# How do I derive the I–V curve of an overdamped Josephson junction with thermal noise?

I want to model an STM junction between a Pb tip and a Pb sample below 2 K as an overdamped resistively shunted junction (RSJ), with critical current $I_c$, resistance $R$ and temperature $T$. The Ivanchenko–Zilberman form of the mean voltage contains Bessel functions of complex order, while the Ambegaokar–Halperin form is an integral over a tilted washboard potential. How is each derived, are they the same function, and what does each assume? What do they give for the zero-bias resistance, and for the supercurrent peak when the Josephson energy is much smaller than $k_BT$?

---

## Answer

They are the same function. Let $I$ be the bias current and $e>0$ the elementary charge, and define

$$E_J=\frac{\hbar I_c}{2e},\qquad u=\frac{E_J}{k_BT},\qquad \nu=\frac{\hbar I}{2ek_BT}.$$

With $\mathcal I_\mu$ the modified Bessel function of the first kind, the mean voltage is

$$\langle V\rangle=R\left\{I-I_c\,\operatorname{Im}\frac{\mathcal I_{1-i\nu}(u)}{\mathcal I_{-i\nu}(u)}\right\}.\tag{1}$$

The first derivation below obtains (1) from the Fourier moments of the stationary phase distribution. The second obtains it from the mean time the phase needs to advance by $2\pi$, and passes through the Ambegaokar–Halperin integral.

### Model and conventions

The junction carries the supercurrent $I_c\sin\varphi$, with $I_c>0$, and its voltage is $V=(\hbar/2e)\,d\varphi/dt$. The phase $\varphi$ is a classical variable, the capacitance is set to zero, and the shunt $R$ is independent of frequency. The shunt adds a Gaussian current noise $\xi$ of zero mean. Current conservation and the classical fluctuation–dissipation theorem give

$$\frac VR=I-I_c\sin\varphi+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=\frac{2k_BT}{R}\,\delta(t-t').$$

Introduce a thermal current, a thermal voltage and a dimensionless time:

$$I_T=\frac{2ek_BT}{\hbar},\qquad V_T=RI_T,\qquad \tau=\frac{2eV_T}{\hbar}\,t.$$

Then $u=I_c/I_T$, $\nu=I/I_T$ and $V=V_T\,d\varphi/d\tau$. With $\eta=\xi/I_T$ the Langevin equation becomes

$$\frac{d\varphi}{d\tau}=\nu-u\sin\varphi+\eta(\tau),\qquad \langle\eta(\tau)\eta(\tau')\rangle=2\delta(\tau-\tau').\tag{2}$$

The drift is $-U'(\varphi)$, where $U(\varphi)=-\nu\varphi-u\cos\varphi$ is the washboard potential in units of $k_BT$. The quantity to be found is the mean phase velocity $v=\langle V\rangle/V_T$.

### Route 1: Fourier moments of the stationary distribution

**The moment hierarchy.** Take $\varphi$ modulo $2\pi$. Its probability density $P$ is periodic and obeys the Fokker–Planck equation belonging to (2),

$$\partial_\tau P=-\partial_\varphi\big[(\nu-u\sin\varphi)P\big]+\partial_\varphi^2P.$$

Define $m_n=\langle e^{in\varphi}\rangle$. Normalisation gives $m_0=1$, and the Riemann–Lebesgue lemma gives $m_n\to0$ as $n\to\infty$. Since the noise has zero mean, averaging (2) yields

$$v=\nu-u\operatorname{Im}m_1.\tag{3}$$

Multiply the Fokker–Planck equation by $e^{in\varphi}$ and integrate by parts over one period. The boundary terms cancel, and writing the sine as exponentials gives

$$\frac{dm_n}{d\tau}=-n(n-i\nu)\,m_n+\frac{nu}{2}\,(m_{n-1}-m_{n+1}).$$

In the stationary state, therefore,

$$(n-i\nu)\,m_n=\frac u2\,(m_{n-1}-m_{n+1}),\qquad n\ge1.\tag{4}$$

**A decaying solution.** The modified Bessel functions satisfy

$$\mu\,\mathcal I_\mu(u)=\frac u2\big[\mathcal I_{\mu-1}(u)-\mathcal I_{\mu+1}(u)\big],$$

so the sequence $b_n=\mathcal I_{n-i\nu}(u)$ solves (4). The power series of the Bessel function shows that for large $n$

$$b_n=\frac{(u/2)^{n-i\nu}}{\Gamma(n+1-i\nu)}\,\big[1+O(1/n)\big].$$

Thus $b_n$ tends to zero and is nonzero for all sufficiently large $n$.

**Uniqueness.** Let $d_n$ be any solution of (4). Multiply its equation by $d_n^*$, take the real part and sum from $n=1$ to $N$. The term containing $\nu$ is imaginary and drops out, while the right side telescopes:

$$\sum_{n=1}^{N}n\,|d_n|^2=\frac u2\operatorname{Re}\big(d_0d_1^*-d_{N+1}d_N^*\big).$$

If $d_0=0$ and $d_n\to0$, the right side tends to zero as $N\to\infty$, so every $d_n$ vanishes. Applied to $b_n$, this shows that $b_0\ne0$, because otherwise the whole sequence would vanish. Applied to $d_n=m_n-b_n/b_0$, it shows that

$$m_n=\frac{\mathcal I_{n-i\nu}(u)}{\mathcal I_{-i\nu}(u)}.$$

Inserting $m_1$ into (3) gives

$$v=\nu-u\operatorname{Im}\frac{\mathcal I_{1-i\nu}(u)}{\mathcal I_{-i\nu}(u)}.\tag{5}$$

Multiplication by $V_T$, with $V_T\nu=RI$ and $V_Tu=RI_c$, turns this into (1).

### Route 2: first-passage times

**Velocity as a renewal problem.** Now let $\varphi$ run over the whole real line, start it at zero, and take $\nu>0$. Let $\tau_N$ be the time at which it first reaches $2\pi N$. The paths are continuous, so these levels are reached in order. By the strong Markov property and the periodicity of the drift, the intervals $\tau_N-\tau_{N-1}$ are independent and identically distributed. Their mean $\Theta$ is calculated below and is finite.

The strong law of large numbers then gives $\tau_N/N\to\Theta$ with probability one. The drift is bounded and the integrated noise grows more slowly than $\tau$, so the excursions between successive passages do not change the limit of $\varphi/\tau$. Hence

$$v=\lim_{\tau\to\infty}\frac{\varphi(\tau)}{\tau}=\frac{2\pi}{\Theta}.$$

**The mean passage time.** Let $\theta(x)$ be the mean time to reach $2\pi$ from $x$, with a reflecting wall at some $a<0$. A short step has mean $-U'(x)\,d\tau$ and variance $2\,d\tau$. Expanding $\theta(x)=d\tau+\langle\theta(x+d\varphi)\rangle$ to first order in $d\tau$ gives the backward equation

$$\theta''-U'\theta'=-1,\qquad \theta'(a)=0,\qquad \theta(2\pi)=0.$$

It can be written as $(e^{-U}\theta')'=-e^{-U}$, and two integrations give

$$\theta(0)=\int_0^{2\pi}dx\,e^{U(x)}\int_a^x dy\,e^{-U(y)}.$$

For $\nu>0$ the inner integral converges as $a\to-\infty$, which removes the wall. With $y=x-s$,

$$\Theta=\int_0^\infty ds\int_0^{2\pi}dx\;e^{U(x)-U(x-s)}.\tag{6}$$

Increasing $s$ by $2\pi$ multiplies the integrand by $e^{-2\pi\nu}$. Summing the resulting geometric series gives the Ambegaokar–Halperin form,

$$v=2\pi\big(1-e^{-2\pi\nu}\big)\left[\int_0^{2\pi}ds\int_0^{2\pi}dx\;e^{U(x)-U(x-s)}\right]^{-1}.\tag{7}$$

**Reduction to one integral.** For the sinusoidal supercurrent,

$$U(x)-U(x-s)=-\nu s+2u\sin\frac s2\,\sin\Big(x-\frac s2\Big).$$

The integral of $e^{z\sin x}$ over a period is $2\pi\mathcal I_0(z)$, so (6) becomes

$$\frac1v=\int_0^\infty e^{-\nu s}\,\mathcal I_0\Big(2u\sin\frac s2\Big)\,ds.\tag{8}$$

**Evaluation.** Expand the Bessel function as $\sum_k u^{2k}f_k(s)/(k!)^2$, with $f_k=\sin^{2k}(s/2)$. The terms are non-negative and may be integrated one by one. Differentiation gives

$$f_k''=\tfrac12k(2k-1)\,f_{k-1}-k^2f_k,$$

and $f_k(0)=f_k'(0)=0$ for $k\ge1$. Two integrations by parts show that the integrals $L_k=\int_0^\infty e^{-\nu s}f_k\,ds$ obey

$$(k^2+\nu^2)\,L_k=\tfrac12k(2k-1)\,L_{k-1},\qquad L_0=\frac1\nu.$$

Therefore $L_k=(2k)!\big/\big[4^k\nu\prod_{j=1}^k(j^2+\nu^2)\big]$, and (8) becomes

$$v=\frac{\nu}{S},\qquad S=\sum_{k=0}^\infty\binom{2k}{k}\frac{(u/2)^{2k}}{\prod_{j=1}^k(j^2+\nu^2)},\tag{9}$$

where the empty product is 1. The product formula for Bessel functions reads

$$\mathcal I_\mu(u)\,\mathcal I_{-\mu}(u)=\sum_{k=0}^\infty\binom{2k}{k}\frac{(u/2)^{2k}}{\Gamma(k+1+\mu)\,\Gamma(k+1-\mu)}.$$

For $\mu=i\nu$ the two Bessel functions are complex conjugates, and the denominator equals $(\pi\nu/\sinh\pi\nu)\prod_{j=1}^k(j^2+\nu^2)$. Comparison with (9) gives

$$v=\frac{\sinh\pi\nu}{\pi\,|\mathcal I_{i\nu}(u)|^2}.\tag{10}$$

**Conversion to the ratio.** With primes denoting derivatives with respect to $u$, the Wronskian is

$$\mathcal I_\mu\mathcal I_{-\mu}'-\mathcal I_\mu'\mathcal I_{-\mu}=-\frac{2\sin\pi\mu}{\pi u}.$$

At $\mu=i\nu$ its left side is $2i\,|\mathcal I_{i\nu}|^2\operatorname{Im}(\mathcal I_{-i\nu}'/\mathcal I_{-i\nu})$ and its right side is $-2i\sinh(\pi\nu)/\pi u$. Using this in (10), together with $\mathcal I_\mu'=\mathcal I_{\mu+1}+(\mu/u)\mathcal I_\mu$, gives

$$v=-u\operatorname{Im}\frac{\mathcal I_{-i\nu}'(u)}{\mathcal I_{-i\nu}(u)}=\nu-u\operatorname{Im}\frac{\mathcal I_{1-i\nu}(u)}{\mathcal I_{-i\nu}(u)},$$

which is (5), and hence (1).

Reversing the signs of $\varphi$, $\nu$ and $\eta$ leaves (2) unchanged, so $v$ is odd in $\nu$. The right side of (5) is odd as well, which extends the result to negative bias. For a fixed noise path $\varphi(\tau)$ increases with $\nu$, so $v(0)$ lies between $v(-\nu)$ and $v(\nu)$ and is zero.

At $u$ = 2 and $\nu$ = 1.5, the Bessel ratio (5) gives $v$ = 0.743486, and numerical integration of (8) gives $v$ = 0.743486.

### Zero-bias resistance and supercurrent peak

Equation (9) says that $\langle V\rangle=RI/S$. At $\nu=0$ the product formula gives $S=\mathcal I_0(u)^2$, so the zero-bias resistance is

$$R_0=\left.\frac{d\langle V\rangle}{dI}\right|_{I=0}=\frac{R}{\mathcal I_0(u)^2}.\tag{11}$$

It is positive at every finite $u$.

The mean supercurrent is $I_s=I_c\langle\sin\varphi\rangle=I-\langle V\rangle/R$, so that $I_s/I_c=(\nu/u)(1-1/S)$. For $u\ll1$ the terms of $S$ up to $k=2$ give

$$\frac{I_s}{I_c}=u\,p(\nu)+u^3q(\nu)+O(u^5),$$

$$p=\frac{\nu}{2(1+\nu^2)},\qquad q=\frac{\nu(\nu^2-5)}{8(1+\nu^2)^2(4+\nu^2)}.$$

The function $p$ has its maximum $1/4$ at $\nu=1$. **To leading order the supercurrent therefore peaks at $I_cu/4$, at $\nu=1$.** The values $p''(1)=-1/4$, $q(1)=-1/40$ and $q'(1)=19/400$ give the first corrections:

$$\nu_{\max}=1+\frac{19}{100}u^2+O(u^4),\qquad I_s^{\max}=\frac{I_cu}{4}\Big[1-\frac{u^2}{10}+O(u^4)\Big].$$

### The voltage-biased STM junction

Model the STM circuit as a voltage source $V_b$ in series with $R$ and the Josephson element, with no quasiparticle current. Current conservation reads $(V_b-V)/R+\xi=I_c\sin\varphi$, which is the RSJ equation with $I=V_b/R$. The mean current in the leads is then $I_s$, the mean junction voltage is $V_b-RI_s$, and $\nu=V_b/V_T$. To leading order in $u$,

$$I_s=\frac{I_c^2R}{2}\,\frac{V_b}{V_b^2+V_T^2}.$$

This peak lies at $V_b=V_T$ and has the height $\hbar I_c^2/(8ek_BT)$, which is independent of $R$. For any $u$, equation (11) gives the zero-bias slope of lead current against junction voltage as $[\mathcal I_0(u)^2-1]/R$.

Take a model junction with an assumed $I_c$ = 10 nA and an assumed $R$ = 100 Ω, both independent of temperature. The table gives this model's values, with the peak found by maximising the Bessel-function term of (1).

| $T$ (K) | $u$ | $V_T$ (µV) | $R_0/R$ | $\nu_{\max}$ | $I_s^{\max}$ (nA) | $I_cu/4$ (nA) |
|---|---|---|---|---|---|---|
| 1.5 | 0.159 | 6.29 | 0.987 | 1.005 | 0.396 | 0.397 |
| 0.5 | 0.477 | 2.10 | 0.894 | 1.043 | 1.17 | 1.19 |
| 0.1 | 2.38 | 0.420 | 0.110 | 1.919 | 4.23 | 5.96 |

At 1.5 K the leading-order height is within one percent of the full result. At 0.1 K, where $u>1$, it exceeds the full result by 41 percent.

The mean supercurrent $I_s$ from (1), in units of $I_cu/4$, is plotted against $\nu=V_b/V_T$ for $I_c$ = 10 nA at the three temperatures of the table, together with the leading-order form $2\nu/(1+\nu^2)$. The curves for 1.5 K and 0.5 K lie almost on this form, with their peaks close to $\nu=1$. At 0.1 K, where $u$ = 2.38, the peak reaches only 0.71 of the leading-order height and has moved out to $\nu$ = 1.919.

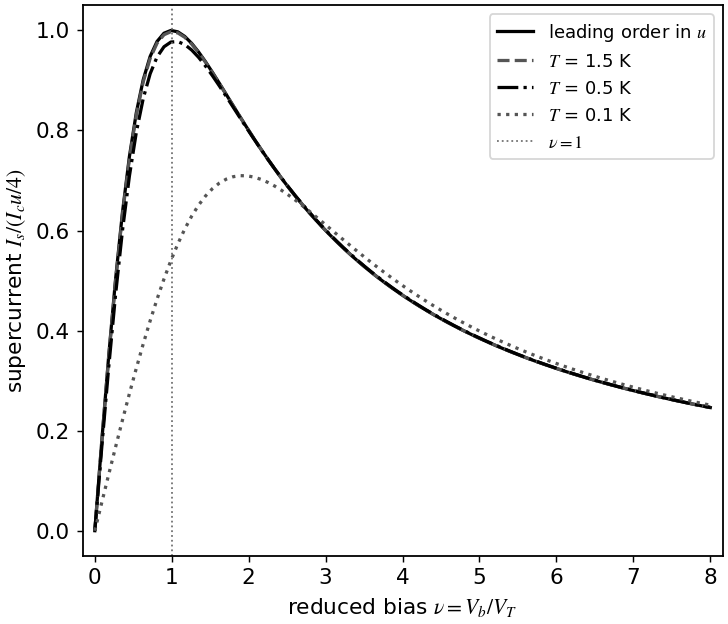

### What each route assumes

**Both routes** start from (2). Its premises are a classical phase, zero capacitance, constant bias, a frequency-independent resistance, and Gaussian white noise at one temperature $T>0$. These make $\varphi$ by itself a Markov process with continuous paths and a constant diffusion coefficient.

**Route 1** assumes a stationary ensemble with a normalised density on the circle, and its $\langle V\rangle$ is an ensemble average. It uses the sinusoidal current–phase relation from the start, since the single harmonic is what couples $m_n$ to its two neighbours and produces the Bessel recurrence. The decay of the Fourier coefficients selects the solution. The route covers every real $\nu$ at once and delivers all the moments $m_n$.

**Route 2** assumes no stationary density, and its $\langle V\rangle$ is the long-time average along one trajectory. It uses the strong Markov property, the continuity of the paths and the periodicity of the drift. It takes $\nu>0$ to make $\Theta$ finite and reaches the other biases by symmetry and monotonicity. The sine enters at (8), so (7) holds for any smooth $2\pi$-periodic current–phase relation of zero mean, with the corresponding $U$.

Since both routes give (1), the time-averaged voltage of a single junction obeying (2) equals the stationary ensemble average with probability one.